# Scaled triples for separated SiH₄ and H₂: which way does the error move?

**Question.** I treat SiH₄ and H₂ at infinite separation with CCSD-F12 and the scaled triples correction (T\*). The pair energy differs from the sum of the two molecular energies by an error $\Delta$. How do its sign and size respond if I

1. put 4 separated H₂ molecules beside the silane instead of one,
2. enlarge the basis on H₂ alone,
3. replace H₂ by a partner that has triples,
4. scale the molecules with the pair's factor?

## Conventions and starting point

For each closed-shell fragment $X$ I write $m_X=-E_X(\text{MP2})>0$ and $t_X=-E_X(\text{T})\ge 0$, both correlation energies with the sign reversed. The scaling is

$$E(\text{T*})=q\,E(\text{T}),\qquad q=\frac{E(\text{MP2-F12})}{E(\text{MP2})},$$

again with correlation energies. I take the Hartree–Fock, CCSD-F12, MP2, MP2-F12 and unscaled (T) energies as additive for separated fragments. The error then comes from $q$ alone. With A for silane and B for its partner, the pair has

$$q_{AB}=\frac{q_Am_A+q_Bm_B}{m_A+m_B}.$$

This is a weighted mean, so

$$q_A-q_{AB}=\frac{(q_A-q_B)m_B}{m_A+m_B},\qquad q_B-q_{AB}=\frac{(q_B-q_A)m_A}{m_A+m_B}.$$

I define $\Delta$ as pair minus separate molecules:

$$\Delta=-q_{AB}(t_A+t_B)+q_At_A+q_Bt_B=\frac{(q_B-q_A)(m_At_B-m_Bt_A)}{m_A+m_B}.$$

It vanishes if and only if $q_A=q_B$ or $t_A/m_A=t_B/m_B$. H₂ has two electrons and hence no triple excitations, so $t_B=0$ and

$$\Delta=-(q_B-q_A)\,t_A\,\frac{m_B}{m_A+m_B}.$$

H₂ contributes no triples, yet it changes the factor applied to silane's triples.

My model uses assumed values: $m_A$ = 4 eV, $m_B$ = 0.8 eV, $t_A$ = 0.12 eV, $q_A$ = 1.08 and $q_B$ = 1.14. They give $q_{AB}$ = 1.090 and $\Delta$ = −1.20 meV. The negative sign means spurious binding at infinite separation.

## Predictions by reasoning

**1. More H₂.** Each added molecule pulls the mean further towards $q_B$, so $\Delta$ becomes more negative. The weight of H₂ cannot exceed one, so the growth is less than proportional to the number of molecules.

**2. Better basis on H₂.** I hold the MP2-F12 energy of H₂ fixed, as a model condition, while its MP2 energy grows in magnitude. Then $q_B$ falls. I assume that it reaches 1.04, below $q_A$. H₂ now pulls the mean down, silane's triples are scaled too little in the pair, and $\Delta$ turns positive. The gap between the ratios has changed by a factor 0.667 in magnitude. The weight of H₂ has risen, but by less than $m_B$ itself, so $|\Delta|$ must change by a factor between 0.667 and 0.731.

**3. A partner with triples.** I keep $m_B$ and $q_B$ and let $t_B$ grow. The partner's own triples are scaled too little in the pair, which raises $\Delta$ linearly. The two contributions cancel at $t_B=t_Am_B/m_A$. At twice this value $\Delta$ has its original size with the opposite sign.

**4. One common factor.** If $q_{AB}$ multiplies the triples of the pair and of both molecules, additivity of (T) makes the error zero.

## Calculation

**1.** For $n$ separated H₂ molecules I replace $m_B$ by $nm_B$:

$$\Delta_n=-(q_B-q_A)\,t_A\,\frac{nm_B}{m_A+nm_B}\;\xrightarrow{n\to\infty}\;-(q_B-q_A)\,t_A.$$

The limit is −7.20 meV.

**2.** With $f=q_Bm_B$ fixed,

$$\Delta(q_B)=-\frac{(q_B-q_A)\,t_A f}{q_Bm_A+f},\qquad \frac{d\Delta}{dq_B}=-\frac{t_Af(q_Am_A+f)}{(q_Bm_A+f)^2}<0.$$

Lowering $q_B$ therefore raises $\Delta$ steadily, through zero at $q_B=q_A$. The new MP2 magnitude is $m_B$ = 0.877 eV.

Four separated H₂ molecules shift the energy more than one does, in either direction, as the plot of $\Delta$ against $q_B$ shows. Silane keeps $m_A$ = 4 eV, $t_A$ = 0.12 eV and $q_A$ = 1.08, and each H₂ keeps $f$ = 0.912 eV. Both curves fall with increasing $q_B$ and change sign at $q_B=q_A$, so the number of H₂ molecules affects the size of the error but not its sign.

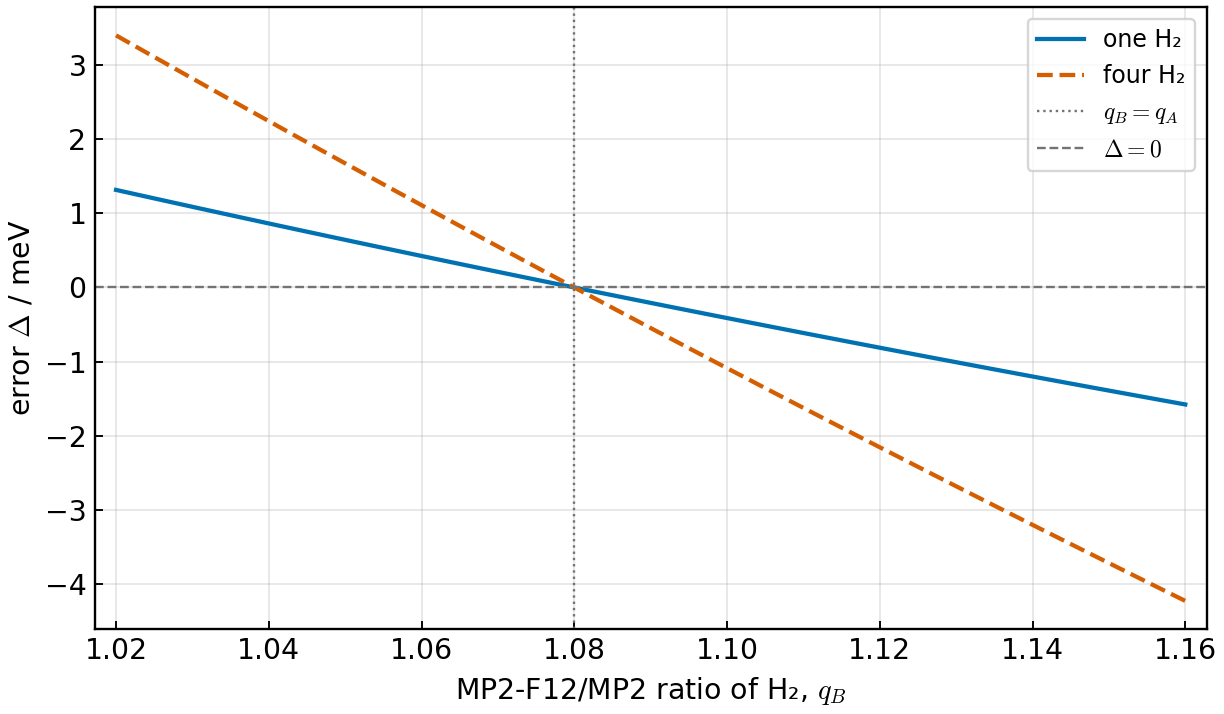

**3.** Cancellation occurs at $t_B$ = 24 meV. I insert twice this value, 48 meV, into the general formula.

**4.** The difference is $-q_{AB}(t_A+t_B)+q_{AB}t_A+q_{AB}t_B=0$.

| Change | $\Delta$ / meV | Ratio to the original $\Delta$ |
|---|---:|---:|
| None | −1.20 | 1 |
| 4 H₂ molecules | −3.20 | 2.67 |
| Larger basis on H₂ | 0.863 | −0.719 |
| Partner with triples | 1.20 | −1 |
| Common factor $q_{AB}$ | 0 | 0 |

The signs and sizes agree with the predictions. The last row has a consequence for silane alone: its scaled triples energy shifts by $-(q_{AB}-q_A)t_A$, which equals the original $\Delta$. The common factor removes the error from the energy difference by moving that same amount into the energy of the isolated molecule.